Dear colleague,

The peak reverse current of a rectifier, read at several current slopes, contains its charge lifetime, and the recovered charge then contains its softness. Below are readings for a model silicon ultrafast diode of the 200 V class, the two parameters they hide, and the path by which reading errors reach those parameters.

## The readings and the questions

The values are made up for this exercise and rounded as data are. The diode first conducts a steady forward current $I_F$ = 10.0 A. From $t=0$ the circuit lowers the current linearly with slope $a$, through zero and on to the reverse peak. $I_{RR}$ denotes the magnitude of that peak, and $Q_{rr}$ the magnitude of the charge that flows from the zero crossing to the end of recovery.

| Slope $a$ (A/µs) | $I_{RR}$ (A) | $Q_{rr}$ (nC) |
|---|---|---|
| 100 | 3.0 | 70 |
| 200 | 5.5 | 123 |
| 400 | 9.7 | 187 |

The standard uncertainties are 0.1 A for each $I_{RR}$, 1 % for each slope, 2 % for each $Q_{rr}$ and 0.1 A for $I_F$. All errors are independent, but the one error of $I_F$ is shared by the three runs. Errors are carried to first order.

1. What is the lifetime $\tau$, and do the three runs agree on it?
2. What is the softness $S=t_b/t_a$, where $t_a$ runs from the zero crossing to the peak and $t_b$ from the peak to the end of recovery?
3. What should you read at 300 A/µs, and with what uncertainty?

## From the charge balance to the peak

The model has one stored charge $Q$ and one constant lifetime:

$$\frac{dQ}{dt}=i-\frac{Q}{\tau},\qquad i=I_F-at,\qquad Q(0)=I_F\tau .$$

The initial value is the steady state, in which the forward current replaces what recombines. The solution is

$$Q(t)=\tau\left[I_F-at+a\tau\left(1-e^{-t/\tau}\right)\right].$$

Its derivative, $-a\tau(1-e^{-t/\tau})$, is negative for $t>0$, so $Q$ falls steadily and vanishes once. At the zero crossing of the current, $t=I_F/a$, the bracket is still positive. The charge therefore runs out later, while the current is negative.

The model's second premise places the reverse peak at the instant $t_1$ when $Q=0$. There $at_1=I_F+I_{RR}$, and the bracket gives

$$I_{RR}=a\tau\left[1-\exp\left(-\frac{I_F+I_{RR}}{a\tau}\right)\right].$$

Let $x=t_1/\tau=(I_F+I_{RR})/(a\tau)$. Then $I_{RR}=a\tau(1-e^{-x})$, and subtracting this from $I_F+I_{RR}=a\tau x$ leaves

$$\frac{I_F}{a\tau}=x-1+e^{-x}.$$

Since $e^{-x}$ lies between 0 and 1, the principal branch $W_0$ of the Lambert function, defined by $We^W=z$, solves this:

$$I_{RR}=a\tau\left[1+W_0\left(-e^{-1-I_F/(a\tau)}\right)\right].$$

Two limits follow at fixed $I_F$ and $\tau$. For a slow ramp, $I_F/(a\tau)$ and $x$ grow without bound, so $I_{RR}\to a\tau$. For a fast ramp $x$ is small, and

$$\frac{I_F}{a\tau}=\frac{x^2}{2}-\frac{x^3}{6}+\dots,\qquad x=\sqrt{\frac{2I_F}{a\tau}}+\frac{I_F}{3a\tau}+\dots$$

With $I_{RR}=a\tau x-I_F$ this becomes

$$I_{RR}=\sqrt{2a\tau I_F}-\frac{2}{3}I_F+\dots,$$

where the omitted terms vanish as $a\to\infty$. The cubic term of the expansion supplies one third of $I_F$ and must be kept to obtain the constant.

## Undoing the formula

The lifetime appears twice in the peak formula, but a ratio of readings separates it. Divide $I_{RR}$ by $I_F+I_{RR}$:

$$\frac{I_{RR}}{I_F+I_{RR}}=\frac{1-e^{-x}}{x}=\int_0^1e^{-xs}\,ds .$$

The integral falls steadily from 1 to 0 as $x$ goes from zero to infinity. Each pair of positive currents thus fixes one $x$, and with the slope one $\tau$. With $p=1+I_F/I_{RR}$,

$$x=p+W_0\left(-pe^{-p}\right),\qquad \tau=\frac{I_F+I_{RR}}{a\,x}.$$

The other real branch gives $W=-p$ and hence $x=0$, which is no solution for positive $I_F$.

At 200 A/µs the readings give $p$ = 2.82, $x$ = 2.61 and $\tau$ = 29.7 ns.

Three shorter estimates from the same run show why the full inversion is needed:

- The slow limit gives $I_{RR}/a$ = 27.5 ns. It is too low by the factor $1-e^{-x}$.
- The fast limit, solved for $\tau$, gives $(I_{RR}+2I_F/3)^2/(2aI_F)$ = 37.0 ns, which is too high here.
- Equating the recovered charge to $I_F\tau$ gives $Q_{rr}/I_F$ = 12.3 ns, which is again too low.

The last estimate overlooks recombination during the ramp. At the zero crossing the charge left is $a\tau^2(1-e^{-I_F/(a\tau)})$. This is less than $I_F\tau$, because $1-e^{-y}<y$ for positive $y$. With the lifetime of this run, 143 nC remain of an initial 297 nC.

## How reading errors reach the lifetime

Write $m=a\tau$ and $E=e^{-x}$. Differentiating $I_{RR}=m(1-E)$, with $x=(I_F+I_{RR})/m$, gives

$$(1-E)\,dI_{RR}=D\,dm+E\,dI_F,\qquad D=1-(1+x)e^{-x}.$$

Solve for $dm$, divide by $m$ and use $d\ln\tau=d\ln m-d\ln a$:

$$d\ln\tau=k\,d\ln I_{RR}-(k-1)\,d\ln I_F-d\ln a,\qquad k=\frac{(1-E)^2}{D}.$$

The coefficient of $d\ln I_F$ is $k-1=E(x-1+E)/D$, which is positive. Also $2D-(1-E)^2=2E(\sinh x-x)$ is positive, so

$$1<k<2 .$$

The lower bound is approached for slow ramps and the upper one for fast ramps. A relative error in the peak current is therefore amplified, but by less than a factor of two.

Three consequences matter at your bench.

**A common gain error cancels.** Suppose one current probe supplies $I_F$, $I_{RR}$ and $a$, and its gain is wrong. All three relative errors are then equal, and their coefficients add to $k-(k-1)-1=0$. A time-base error does not cancel: it enters through $a$ and changes $\tau$ in proportion to the time scale.

**An offset does not cancel.** Let the probe add $b$ to the current, counted positive in the forward direction. Then $I_F$ reads high by $b$, $I_{RR}$ reads low by $b$, and the slope is unchanged. The equation for $dm$ gives

$$\delta\tau=-\frac{b}{a\,D}.$$

For an offset of 0.1 A the shifts at the three slopes, from slowest to fastest, are −1.08 ns, −0.680 ns and −0.514 ns. Their size falls along this series, so an offset adds a slope-dependent shift to the inferred lifetime.

**A fixed error of the peak current favours the faster ramp.** An uncertainty $u_I$ of $I_{RR}$ in amperes contributes $k\,u_I/I_{RR}$ to the relative uncertainty of $\tau$. Since $k$ stays below 2 while $I_{RR}$ grows without bound with $a$, this contribution tends to zero for fast ramps. The relative errors of the slope and of $I_F$ remain, the latter with the coefficient $k-1$, which tends to 1.

## The lifetime from all three runs

For run $j$ the independent part of the relative uncertainty is

$$u_j^2=\left(\frac{k_ju_I}{I_{RR,j}}\right)^2+u_a^2 ,$$

where $u_a$ is the relative uncertainty of the slope.

| $a$ (A/µs) | $x$ | $k$ | $\tau$ (ns) | $u_j$ (%) |
|---|---|---|---|---|
| 100 | 4.27 | 1.05 | 30.4 | 3.64 |
| 200 | 2.61 | 1.17 | 29.7 | 2.35 |
| 400 | 1.63 | 1.33 | 30.1 | 1.70 |

I average the logarithms with weights $w_j$ proportional to $1/u_j^2$ and normalised to a sum of 1, treating the weights as fixed. The shared error of $I_F$ must be added before squaring, since it moves all three results in the same direction. With $u_F$ the relative uncertainty of $I_F$,

$$u_\tau^2=\frac{1}{\sum_j u_j^{-2}}+\kappa^2u_F^2,\qquad \kappa=\sum_jw_j(k_j-1).$$

Here $\kappa$ = 0.248, and the result is

**$\tau$ = 30.0 ± 0.4 ns.**

To test the agreement, add the squares of the deviations of $\ln\tau_j$ from the average, each divided by $u_j$. With $I_F$ held at its reading, the expected sum for three independent runs and one fitted parameter is 2. The readings give 0.41, so they show no disagreement with a single lifetime.

As a return check, the forward formula with the averaged lifetime gives peaks of 2.96 A, 5.55 A and 9.68 A. Each lies within the stated 0.1 A of its reading.

How well do the two limits serve at the slopes you can set? The plot shows the peak current against the slope from the full formula and from both limits, with $I_F$ = 10.0 A and the averaged lifetime of 30.0 ns held fixed, together with the three readings. The slow limit nearly meets the full curve at the slowest reading and then climbs away above it, while the fast limit stays below and draws closer as the slope grows.

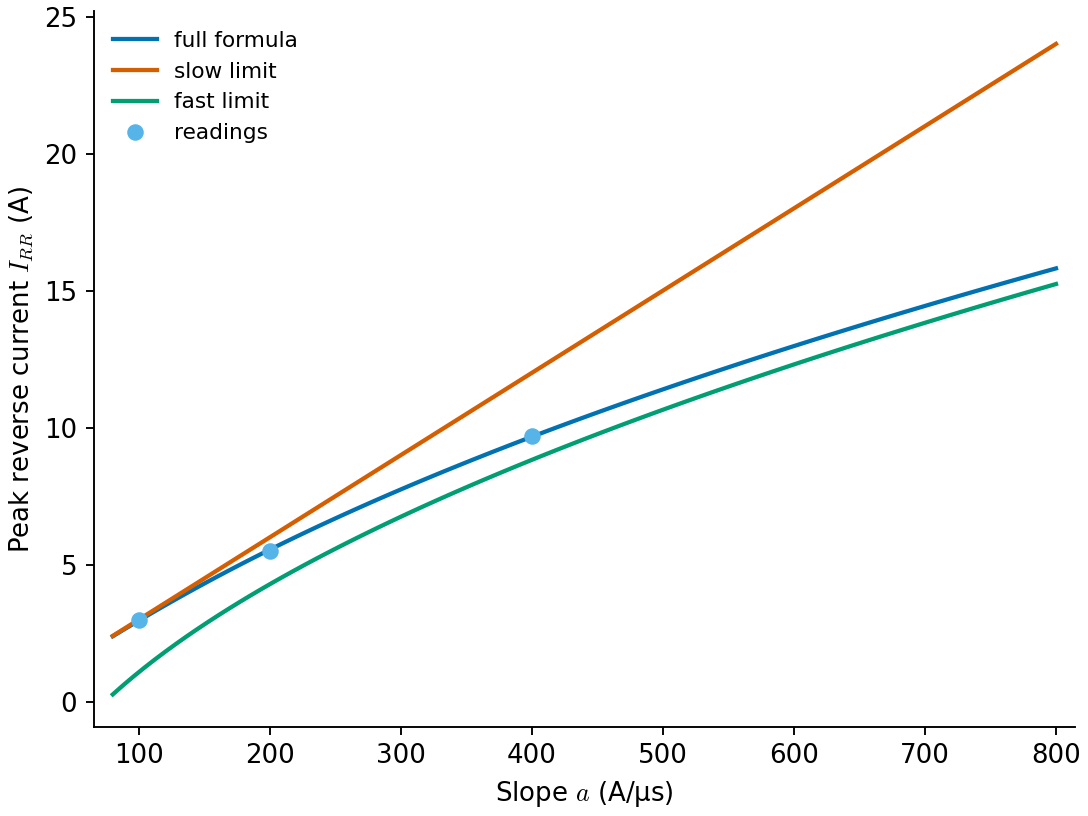

## The softness

The charge balance ends at the peak, where $Q=0$. The tail needs a separate premise: the reverse current falls linearly to zero during $t_b$. The tail charge is additional to $Q$, and the balance doesn't predict it.

The waveform is then a triangle of height $I_{RR}$ and base $t_a+t_b=(1+S)I_{RR}/a$. Its area is

$$Q_{rr}=\frac{(1+S)I_{RR}^2}{2a},\qquad\text{or}\qquad I_{RR}=\sqrt{\frac{2aQ_{rr}}{1+S}} .$$

Solving for the softness and differentiating gives

$$1+S=\frac{2aQ_{rr}}{I_{RR}^2},\qquad d\ln(1+S)=d\ln Q_{rr}+d\ln a-2\,d\ln I_{RR}.$$

A common probe gain cancels here too. So does a time-base error, because it changes $Q_{rr}$ and $a$ by inverse factors.

The three runs give $S$ = 0.556, 0.626 and 0.590. Taking $S$ as the same at all three slopes, I average $\ln(1+S)$ with weights $v_j$ proportional to the inverse of

$$g_j^2=u_Q^2+u_a^2+4\left(\frac{u_I}{I_{RR,j}}\right)^2,$$

with $u_Q$ the relative uncertainty of $Q_{rr}$. The result is

**$S$ = 0.60 ± 0.04.**

The corresponding sum of squared deviations is 0.34, again below the expected 2.

The two parameters are not independent. A peak read too high raises $\tau$ and lowers $S$; a slope read too high lowers $\tau$ and raises $S$. Multiplying the two differentials and averaging over the errors gives the covariance of $\ln\tau$ and $\ln(1+S)$:

$$C=-\sum_jw_jv_j\left[2k_j\left(\frac{u_I}{I_{RR,j}}\right)^2+u_a^2\right].$$

Divided by the two standard uncertainties, it is a correlation coefficient of -0.79. Please keep this number with the two results, since the prediction below uses the covariance behind it.

## What you should read next

Set the slope to 300 A/µs, with the same relative slope uncertainty and the same forward current. The forward formula gives $I_{RR}$ = 7.75 A, with $k$ = 1.26.

For its error, turn the differential around:

$$d\ln I_{RR}=\frac{d\ln\tau+d\ln a+(k-1)\,d\ln I_F}{k}.$$

The inferred lifetime already carries $-\kappa\,d\ln I_F$ from the earlier runs. The forward-current error therefore enters with $k-1-\kappa$, and partly cancels. With $u_0^2=1/\sum_ju_j^{-2}$,

$$u^2(\ln I_{RR})=\frac{u_0^2+u_a^2+(k-1-\kappa)^2u_F^2}{k^2}.$$

The predicted peak is **7.75 ± 0.10 A**. This is the uncertainty of the prediction; your new current reading adds its own.

The triangle turns this peak and the inferred softness into a recovered charge of 160 nC. With $\beta=2/k$, its relative variance is

$$\beta^2u_0^2+u_S^2+2\beta C+(\beta-1)^2u_a^2+\beta^2(k-1-\kappa)^2u_F^2,$$

where $u_S$ is the standard uncertainty of $\ln(1+S)$. The term in $C$ is negative. With it the relative uncertainty is 1.5 %; without it the same expression would give 3.2 %. The charge is thus predicted more tightly than separate error bars on $\tau$ and $S$ suggest, because errors of the peak current and of the slope move the two parameters in opposite directions.

The prediction for this run is **$Q_{rr}$ = 160 ± 2.4 nC**. It rests on one constant lifetime, a linear ramp up to the peak, an empty charge store at the peak, and a triangular tail of unchanged softness.